## Appendix: Indirect destabilization in a model with one contracting shell

### General statement

Hartree atomic units are used, and $\alpha$ is the fine-structure constant. A valence electron with normalized radial function $P(r)$ moves in the spherical electrostatic field of a point nucleus of charge $Z$ and the other electrons. Exchange is omitted, and shifts are taken to first order in the perturbation, with $P$ fixed. A positive shift is a destabilization.

Let relativity change the number of other electrons within radius $r$ by $\delta N(r)$, conserving their total. By Gauss's law the change in potential energy obeys $d\,\delta V/dr=-\delta N/r^2$. With $\delta V(\infty)=0$,

$$\delta V(r)=\int_r^\infty\frac{\delta N(r')}{r'^2}\,dr'. \tag{1}$$

Averaging over the orbital and exchanging the order of integration gives the indirect shift

$$\delta\varepsilon_{\rm ind}=\int_0^\infty P^2\,\delta V\,dr=\int_0^\infty\frac{\delta N(r)\,Q(r)}{r^2}\,dr,\qquad Q(r)=\int_0^rP^2\,dr'. \tag{2}$$

A contraction, defined by $\delta N\ge0$ at every radius, thus gives $\delta V\ge0$ and $\delta\varepsilon_{\rm ind}\ge0$. The shift is positive if $\delta N>0$ on an interval where $Q>0$.

### The direct shift

The model gives each valence level two independent ingredients: an envelope $P^2$ for Eq. (2), and an inner normalization $D$ for the direct shift. The latter shift is evaluated to order $\alpha^2$, over all $r$, with the regular zero-energy solution of angular momentum $l$ in the potential $-Z/r$,

$$P_{\rm in}(r)=\sqrt{2Dr}\;J_{2l+1}\!\left(\sqrt{8Zr}\right),$$

where $J_\nu$ is a Bessel function. Since $\int_0^\infty J_\nu^2(t)\,dt/t=1/(2\nu)$, the mass–velocity term is

$$-\frac{\alpha^2}{2}\int_0^\infty P_{\rm in}^2\,\frac{Z^2}{r^2}\,dr=-\frac{(Z\alpha)^2D}{2l+1}.$$

For $l=0$ the density at the nucleus is $|\psi(0)|^2=ZD/\pi$, so the Darwin term $\tfrac{\pi}{2}\alpha^2Z|\psi(0)|^2$ adds $(Z\alpha)^2D/2$. The spin–orbit term vanishes on averaging over $j$ with weights $2j+1$. Hence

$$\delta\varepsilon_{\rm dir}=-c_l\,(Z\alpha)^2D,\qquad c_0=\tfrac12,\qquad c_l=\frac1{2l+1}\quad(l\ge1). \tag{3}$$

### One sphere in closed form

Place $N$ screening electrons on a thin sphere whose radius contracts from $R$ to $R'=R/(1+\eta)$, where $\eta=\kappa(Z\alpha)^2$ with an assumed coefficient $\kappa>0$. Then $\delta N=N$ between $R'$ and $R$ and vanishes elsewhere. Equation (1) gives

$$\delta V(r)=\begin{cases}N\eta/R,& r\le R',\\ N\,(1/r-1/R),& R'<r<R,\\ 0,& r\ge R.\end{cases}$$

Take the envelope $P^2=b^5r^4e^{-br}/24$, whose mean radius is $\bar r=5/b$. With $x=br$,

$$Q(r)=1-e^{-x}\left(1+x+\frac{x^2}{2}+\frac{x^3}{6}+\frac{x^4}{24}\right).$$

Its repulsion energy with one electron spread over a sphere of radius $r$ is

$$U(r)=\frac{Q(r)}{r}+\int_r^\infty\frac{P^2}{r'}\,dr'=\frac1r\left[1-e^{-x}\left(1+\frac{3x}{4}+\frac{x^2}{4}+\frac{x^3}{24}\right)\right].$$

The indirect shift is the change in repulsion,

$$\delta\varepsilon_{\rm ind}=N\,[U(R')-U(R)]. \tag{4}$$

The net shift $\delta\varepsilon=\delta\varepsilon_{\rm ind}+\delta\varepsilon_{\rm dir}$ is positive for $D<D^*$ and negative for $D>D^*$, where

$$D^*=\frac{N\,[U(R')-U(R)]}{c_l\,(Z\alpha)^2}. \tag{5}$$

### Numbers for 5d and 6s

Consider a La-like model with $Z$ = 57 and a Lu-like model with $Z$ = 71. The sphere represents the $5s^25p^6$ shell, with an assumed $N$ = 8. Also assumed are $\kappa$ = 0.2, radii $R$ of 1.8 bohr (La-like) and 1.4 bohr (Lu-like), the tabulated mean radii, and a common $D$ = 0.2 a.u. for all four levels. The results therefore belong to the models and not to the atoms. The contractions are $\eta$ = 0.0346 and 0.0537, respectively, and Eqs. (3)–(5) give:

| Model | Level | $\bar r$ (bohr) | $Q(R)$ | $\delta\varepsilon_{\rm ind}$ (eV) | $\delta\varepsilon_{\rm dir}$ (eV) | $\delta\varepsilon$ (eV) | $D^*$ (a.u.) |
|---|---|---|---|---|---|---|---|
| La-like | 5d | 3.0 | 0.185 | 0.74 | -0.19 | 0.55 | 0.784 |
| La-like | 6s | 5.0 | 0.036 | 0.14 | -0.47 | -0.33 | 0.061 |
| Lu-like | 5d | 2.5 | 0.152 | 1.18 | -0.29 | 0.89 | 0.807 |
| Lu-like | 6s | 4.0 | 0.033 | 0.25 | -0.73 | -0.48 | 0.068 |

Screening raises all four levels, but the net effect is to raise 5d and lower 6s. This pattern holds in both models for any common $D$ between 0.068 and 0.784 a.u. Two factors open this window. The indirect shift of 5d exceeds that of 6s by a factor of 5.1 (La-like) or 4.7 (Lu-like), and its direct coefficient is smaller, $c_2/c_0=2/5$.

### Comparison with the general statement

Since $dU/dr=-Q/r^2$, Eq. (4) equals $N\int_{R'}^{R}Q\,dr/r^2$, which is Eq. (2) for this $\delta N$. Because $Q$ is nondecreasing, any envelope satisfies

$$\frac{N\eta}{R}\,Q(R')\le\delta\varepsilon_{\rm ind}\le\frac{N\eta}{R}\,Q(R). \tag{6}$$

The shift is thus governed by the fraction of the orbital that the contracting shell encloses. An orbital lying wholly outside $R$ has no indirect shift. One lying wholly inside $R'$ receives the maximum, $N\eta/R$, although it does not overlap the shell. This maximum is 4.18 eV in the La-like model and 8.35 eV in the Lu-like model. An f level so enclosed, with $c_3=1/7$, is destabilized for $D<7N\kappa/R$, that is, below 6.2 and 8.0 a.u., respectively.

The indirect shift is compared in the figure with the bounds of Eq. (6) and with the magnitudes of the direct s and d shifts, as the mean radius $\bar r$ of the envelope varies in the La-like model ($R$ = 1.8 bohr, $N$ = 8, $\kappa$ = 0.2, $D$ = 0.2 a.u.). It stays between the closely spaced bounds and falls from nearly 4.18 eV for a compact orbital toward zero as the orbital moves outside the shell. At the 5d radius it still exceeds the magnitude of the direct d shift, so the level rises, whereas at the 6s radius it has dropped below that of the direct s shift, so the level is lowered.

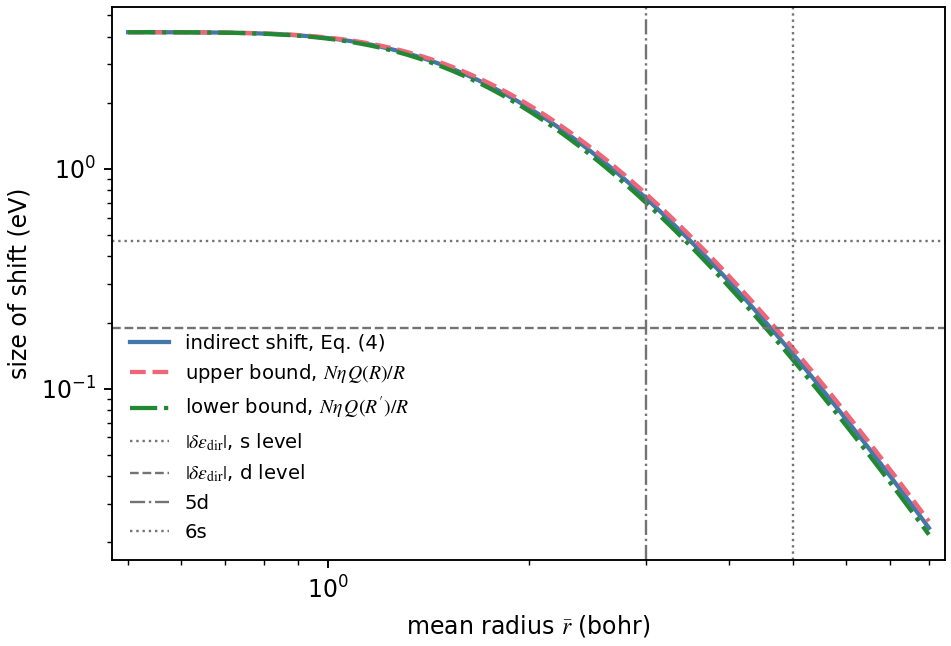

To lowest order in $\eta$ the bounds in Eq. (6) coincide, and

$$\delta\varepsilon=(Z\alpha)^2\left[\frac{N\kappa\,Q(R)}{R}-c_lD\right].$$

At this order, with the other parameters fixed, $Z$ scales both terms alike. The level is destabilized when $N\kappa\,Q(R)/R>c_lD$, a condition favoured by a large enclosed fraction, a high angular momentum and a small inner normalization.